# Choosing a JTE dose when the surface charge is uncertain

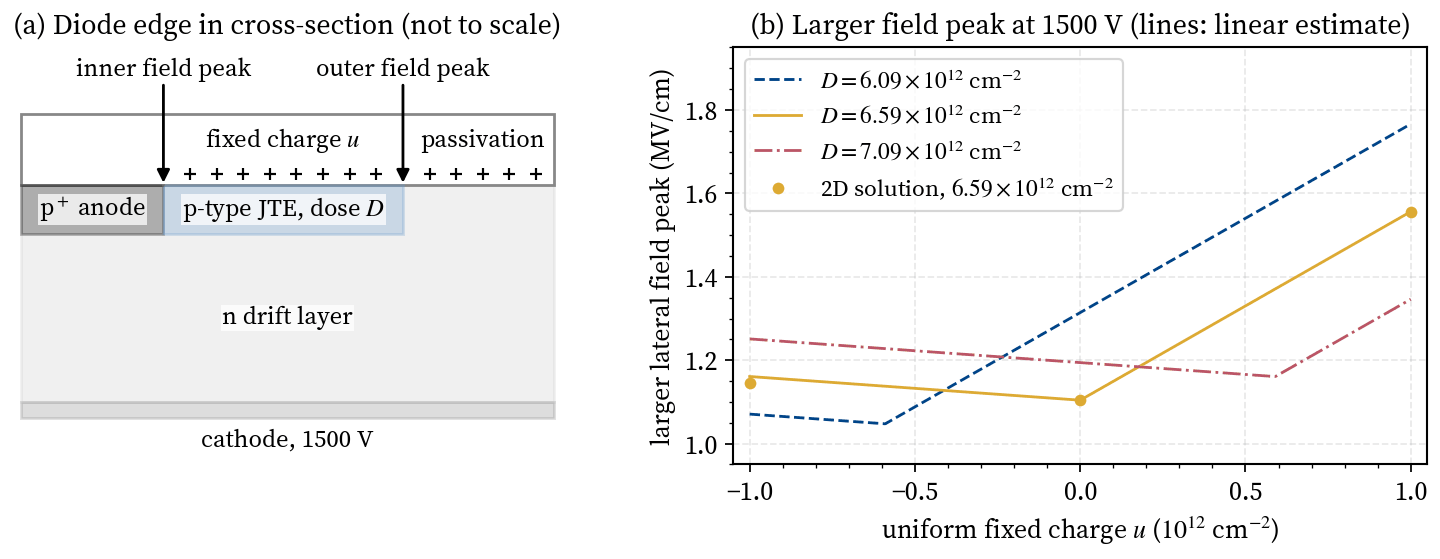

A junction termination extension (JTE) spreads the voltage at the edge of a power diode. Its best acceptor dose $D$ depends on the fixed charge $u$ in the passivation above. Panel (b) compares three doses for a model diode with silicon-carbide-like parameters, using a linear estimate built on two-dimensional field calculations.

Follow the lowest line from left to right. It changes colour twice, so each dose has a range of charge in which it gives the smallest peak field. If you know $u$, choose the lowest line there. Suppose instead that $u$ may lie anywhere between $-1$ and $+1$ (in $10^{12}\ \mathrm{cm^{-2}}$). Which dose keeps the worst case lowest?

**What to read.** Each line is a V, so its highest value lies at an end. For all three doses that is the right end. A higher dose lowers the right end and raises the left, so the best compromise has both ends at equal height. Read how far the right end stands above the left:

- yellow, $D=6.59$: $0.40\pm0.02$ MV/cm
- red, $D=7.09$: $0.10\pm0.02$ MV/cm

The uncertainties allow 0.01 MV/cm for each end.

**Estimate.** A dose step of 0.50 removes 0.30 MV/cm of the difference. Removing the last 0.10 takes a further

$$\Delta D = 0.50\times\frac{0.10}{0.40-0.10}\approx 0.17 .$$

Taking the reading errors in their least favourable combinations gives 0.12 to 0.23. Hence

$$D_{\rm compromise}\approx(7.26\pm0.06)\times10^{12}\ \mathrm{cm^{-2}} .$$

This is above all three doses drawn, although the charge range is centred on zero, where yellow is the best of the three.

**Why the compromise lies so high.** The two arms of each V belong to different places in panel (a). The steep right arm is the inner peak, beside the anode. Positive charge offsets part of the negative acceptor charge and raises the surface potential of the JTE, so more voltage drops at the anode edge. The shallow left arm is the outer peak, where uniform charge has two opposing effects: its part over the JTE weakens the peak, and its part outside strengthens it. An unexpected positive charge therefore costs much more field than an equal negative one, and extra acceptors insure against the costly side.

**What the insurance costs.** From yellow to red, the left end rises by about 0.09 MV/cm. Continuing by $\Delta D$ puts both ends of the compromise near 1.28 MV/cm; compare that with the right end of yellow. At $u=0$, the same extrapolation gives about 1.22 MV/cm, some 0.12 above yellow's minimum.

The quoted uncertainty covers reading only. The dots test the linear estimate at the yellow dose, not at the extrapolated one. The ranking concerns lateral surface field at 1500 V; ranking by breakdown voltage would need a separate calculation.